Dear Clara,

The bulk charge in your Al₂O₃ on GaN follows from the bending of flat-band voltage against thickness, but a lost factor 1/2 halves the answer.

Let $x$ run from the gate ($x=0$) to the GaN interface ($x=t$). The oxide has permittivity $\epsilon_{ox}$ and uniform charge density $\rho$. The net interface sheet charge $Q_f$ includes the polarization charge. $\phi_{MS}$ is the gate-minus-GaN work-function difference divided by $q$, in volts. I take $\phi_{MS}$, $Q_f$, $\rho$ and $\epsilon_{ox}$ to be the same for every thickness.

**Wrong attempt**

The oxide holds a charge $\rho t$ per area. Add it to $Q_f$:

$$V_{FB}=\phi_{MS}-\frac{(Q_f+\rho t)\,t}{\epsilon_{ox}}\qquad\text{(wrong)}$$

With $c_2$ the coefficient of $t^2$, this gives $\rho=-\epsilon_{ox}c_2$, which is also wrong.

**The symptom**

The fit cannot expose the slip, since a parabola with free coefficients fits equally well whatever we call $c_2$. Slicing the oxide does expose it. At flat band the GaN field is zero, so by Gauss's law a sheet $S$ at $x$ produces a field $-S/\epsilon_{ox}$ between gate and sheet, and shifts $V_{FB}$ by $-Sx/\epsilon_{ox}$. Cut the oxide into $n$ equal slices and, as in the attempt, put each slice's charge on its GaN-side face:

$$-\sum_{j=1}^{n}\frac{1}{\epsilon_{ox}}\,\frac{\rho t}{n}\,\frac{jt}{n}=-\frac{\rho t^2}{\epsilon_{ox}}\,\frac{n+1}{2n}$$

One slice gives the factor 1, two give 3/4, and $n\to\infty$ gives 1/2. A voltage cannot depend on imaginary cuts.

**The faulty line**

It is "add it to $Q_f$". That gives all the bulk charge the lever arm $t$, although charge at $x$ has the lever arm $x$.

**Mended derivation**

Apply Gauss's law between $x$ and the field-free GaN:

$$E(x)=-\frac{Q_f+\rho\,(t-x)}{\epsilon_{ox}}$$

The gate voltage at flat band is $\phi_{MS}$ plus the oxide drop $\int_0^t E\,dx$, so

$$V_{FB}(t)=\phi_{MS}-\frac{Q_f\,t}{\epsilon_{ox}}-\frac{\rho\,t^2}{2\epsilon_{ox}}$$

The intercept is $\phi_{MS}$, the linear coefficient is $c_1=-Q_f/\epsilon_{ox}$, and $\rho=-2\epsilon_{ox}c_2$. A sheet at the gate interface has $x=0$ and drops out.

**Size of the error**

Take a model series with an assumed relative permittivity of 9 and illustrative readings of 0.27, −0.33 and −1.61 V at 5, 15 and 30 nm. The parabola through the three points has

$$c_2=\frac{1}{t_3-t_1}\left[\frac{V_3-V_2}{t_3-t_2}-\frac{V_2-V_1}{t_2-t_1}\right],\qquad c_1=\frac{V_2-V_1}{t_2-t_1}-c_2(t_1+t_2)$$

and intercept $V_1-c_1t_1-c_2t_1^2$. Hence:

| Quantity | Wrong | Mended |
|---|---|---|
| $\phi_{MS}$ (V) | 0.494 | 0.494 |
| $Q_f/q$ (cm⁻²) | 1.98 × 10¹² | 1.98 × 10¹² |
| $\rho/q$ (cm⁻³) | 5.04 × 10¹⁷ | 1.01 × 10¹⁸ |

The slip spares the first two rows and halves the third. Conversely, putting the mended $\rho$ into the wrong formula makes $V_{FB}$ at 30 nm too negative by $\rho t_3^2/(2\epsilon_{ox})$ = 0.912 V.

The oxide thickness $t$ is varied in the plot of $V_{FB}$, with $\phi_{MS}$, $Q_f$ and the mended $\rho$ held at their values in the table and the relative permittivity at 9, for both formulas. The mended curve passes through all three readings. The wrong one starts from the same intercept but falls further and further below it as the oxide thickens.

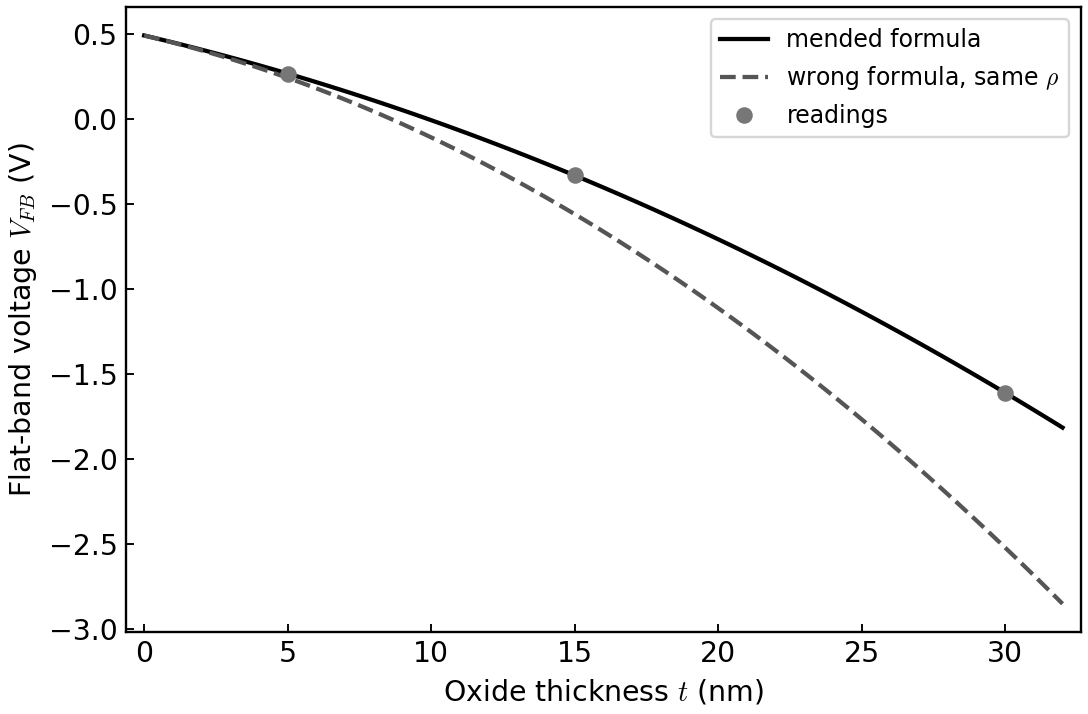

Yours,
Martin